\section{Inferring a threshold-shift profile by exchanging source and drain}

\paragraph{Problem.}
A model n-channel transistor has channel length $L$ and a spatially uniform threshold voltage before stress. Stress adds a local threshold shift $d(s)$, where $s=x/L$ runs from contact A at $s=0$ to contact B at $s=1$. The model profile is linear,
\begin{equation}
d(s)=a+b\left(s-\tfrac12\right),
\end{equation}
so $a$ is the mean shift and $b$ is the shift at B minus the shift at A. Both are unknown.

The drain current is read before and after stress at the same terminal voltages. In the forward reading A is the source; in the reverse reading B is the source. The gate-to-source voltage and the drain-to-source voltage $V_d$ are the same in both directions. Define the fractional loss as $y=-\delta I/I$, with $I$ the current before stress. The following values were made up for this exercise and rounded as data are:
\begin{itemize}
\item overdrive before stress, $V_{ov}=V_{gs}-V_t$: 0.800~V, with standard error $\sigma_V$ of 5~mV;
\item drain voltage $V_d$: 0.600~V, taken as free of error;
\item forward loss $y_F$: 4.03\%;
\item reverse loss $y_R$: 3.98\%;
\item standard error $\sigma_y$ of each loss, rounding included: 0.05 percentage points.
\end{itemize}
The three errors are independent. Find $a$ and $b$, their standard errors, and whether the readings call for a nonuniform shift.

\paragraph{Current loss.}
The premises are the gradual-channel approximation, drift current with constant mobility $\mu$, and triode operation before and after stress. Let $V(s)$ be the channel potential measured from the active source, $C$ the gate capacitance per area and $W$ the channel width. With $J=IL/(\mu CW)$, current continuity gives
\begin{equation}
J=\left[V_{ov}-V(s)-d(s)\right]\frac{dV}{ds}.
\label{eq:continuity}
\end{equation}
Integration from source to drain yields
\begin{equation}
J=D V_d-\int_0^1 d(s)V'(s)\,ds,
\qquad D=V_{ov}-\frac{V_d}{2}.
\end{equation}
Here $V$ is still the potential of the damaged channel. Its difference from the undamaged potential $V_0$ is of first order in $d$ and vanishes at both contacts. Replacing $V'$ by $V_0'$ therefore changes the integral by
\begin{equation}
\int_0^1 d\,(V'-V_0')\,ds=-\int_0^1 d'(s)\,(V-V_0)\,ds,
\end{equation}
which is of second order. Since the undamaged current corresponds to $J_0=DV_d$, the loss to first order is
\begin{equation}
y=\frac{1}{D V_d}\int_0^1 d(s)V_0'(s)\,ds .
\label{eq:loss}
\end{equation}
The local shift is weighted by the magnitude of the undamaged lateral field.

\paragraph{Weight of the gradient.}
Integrating Eq.~\eqref{eq:continuity} with $d=0$ up to potential $V_0$ gives the position
\begin{equation}
s=\frac{V_{ov}V_0-V_0^2/2}{D V_d}.
\end{equation}
The average of $s-\tfrac12$ over the channel potential is then
\begin{equation}
K=\frac1{V_d}\int_0^{V_d}\left(s-\tfrac12\right)dV_0
=\frac{V_d}{12D}.
\end{equation}
Exchanging the contacts replaces $d(s)$ by $d(1-s)$, when $s$ is counted from the active source. This leaves $a$ unchanged and reverses the sign of $b$. Hence
\begin{equation}
y_F=\frac{a+Kb}{D},\qquad y_R=\frac{a-Kb}{D}.
\end{equation}
For $V_d>0$ the two losses differ whenever $b\ne0$. A uniform shift gives equal losses.

\paragraph{Inversion.}
Let $m=(y_F+y_R)/2$ and $\Delta=y_F-y_R$. Adding and subtracting the two equations gives
\begin{equation}
a=Dm,\qquad b=\frac{D\Delta}{2K}=\frac{6D^2\Delta}{V_d}.
\label{eq:inverse}
\end{equation}
The data give $D$ as 0.500~V and $K$ as 0.100. The inferred mean shift is 20.0~mV, and the inferred difference between the ends is 1.25~mV.

\paragraph{Propagation of errors.}
The independent loss errors give $\operatorname{var}m=\sigma_y^2/2$, $\operatorname{var}\Delta=2\sigma_y^2$ and $\operatorname{cov}(m,\Delta)=0$. An error in $V_{ov}$ enters through $D$, with $\partial D/\partial V_{ov}=1$. Differentiating Eq.~\eqref{eq:inverse},
\begin{equation}
\delta a=D\,\delta m+m\,\delta V_{ov},\qquad
\delta b=\frac{6D^2}{V_d}\,\delta\Delta+\frac{12D\Delta}{V_d}\,\delta V_{ov}.
\end{equation}
To first order in the data errors, the variances and covariance are
\begin{align}
\sigma_a^2&=\frac{D^2\sigma_y^2}{2}+m^2\sigma_V^2,\\
\sigma_b^2&=2\left(\frac{6D^2}{V_d}\right)^2\sigma_y^2
+\left(\frac{12D\Delta}{V_d}\right)^2\sigma_V^2,\\
\operatorname{cov}(a,b)&=\frac{12Dm\Delta}{V_d}\,\sigma_V^2 .
\end{align}
The standard errors are 0.267~mV for $a$ and 1.77~mV for $b$.

The loss errors by themselves contribute $D\sigma_y/\sqrt2$ to $\sigma_a$ and $1/K$ times as much to $\sigma_b$. In the triode regime $V_d<V_{ov}$, so $D>V_d/2$ and $1/K=12D/V_d>6$. The gradient thus carries more than six times the loss-induced error of the mean.

The shifts at the two ends are $d(0)=a-b/2$ and $d(1)=a+b/2$. Their variances are
\begin{equation}
\sigma_{0,1}^2=\sigma_a^2+\frac{\sigma_b^2}{4}\mp\operatorname{cov}(a,b),
\end{equation}
with the upper sign for $d(0)$. The results are 19.4~mV with standard error 0.921~mV at A, and 20.6~mV with standard error 0.926~mV at B. Each end value is less precisely determined than the mean.

The same propagation of errors applies at every position, with variance $\sigma_a^2+(s-\tfrac12)^2\sigma_b^2+2(s-\tfrac12)\operatorname{cov}(a,b)$, and the figure shows the inferred linear profile with its limits of one standard error for $V_{ov}=$ 0.800~V and $V_d=$ 0.600~V. The limits lie closest together near the middle of the channel and spread towards both contacts. The horizontal line at the mean shift $a$ stays between them along the whole channel.

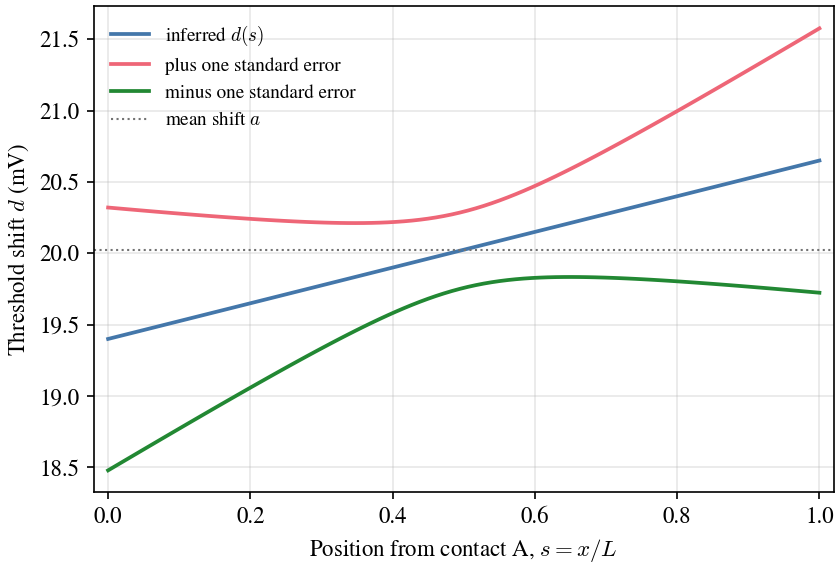

\paragraph{Is a gradient required?}
The ratio $|b|/\sigma_b$ is 0.71. The inferred gradient is smaller than its standard error, so the readings are compatible with $b=0$. For a uniform shift $d_0$, least squares at fixed $V_{ov}$ minimises
\begin{equation}
\left(y_F-\frac{d_0}{D}\right)^2+\left(y_R-\frac{d_0}{D}\right)^2,
\end{equation}
which gives $d_0=Dm=a$. The uniform description therefore has a shift of 20.0~mV and a standard error of 0.3~mV.

This conclusion belongs to the linear family of profiles. Any added component satisfying $d(s)=d(1-s)$ contributes equally to both losses and leaves $\Delta$ unchanged. Equal losses consequently do not prove that a general profile is uniform.

\paragraph{Check without linearisation.}
For the linear profile, Eq.~\eqref{eq:continuity} can be written as a linear equation for the position $s(V)$:
\begin{equation}
J\frac{ds}{dV}+bs=V_{ov}-a+\frac b2-V.
\end{equation}
Multiplication by $e^{bV/J}$ and integration, with $s(0)=0$ and $s(V_d)=1$, gives
\begin{equation}
J=\int_0^{V_d}\left(V_{ov}-a+\frac b2-V\right)
e^{-b(V_d-V)/J}\,dV .
\end{equation}
This equation determines the forward current; $b\to-b$ gives the reverse current. Solving both with the inferred $a$ and $b$ reproduces the two loss readings with a largest discrepancy of 0.022 times $\sigma_y$. The second-order terms thus shift the predicted losses by less than a tenth of their standard error.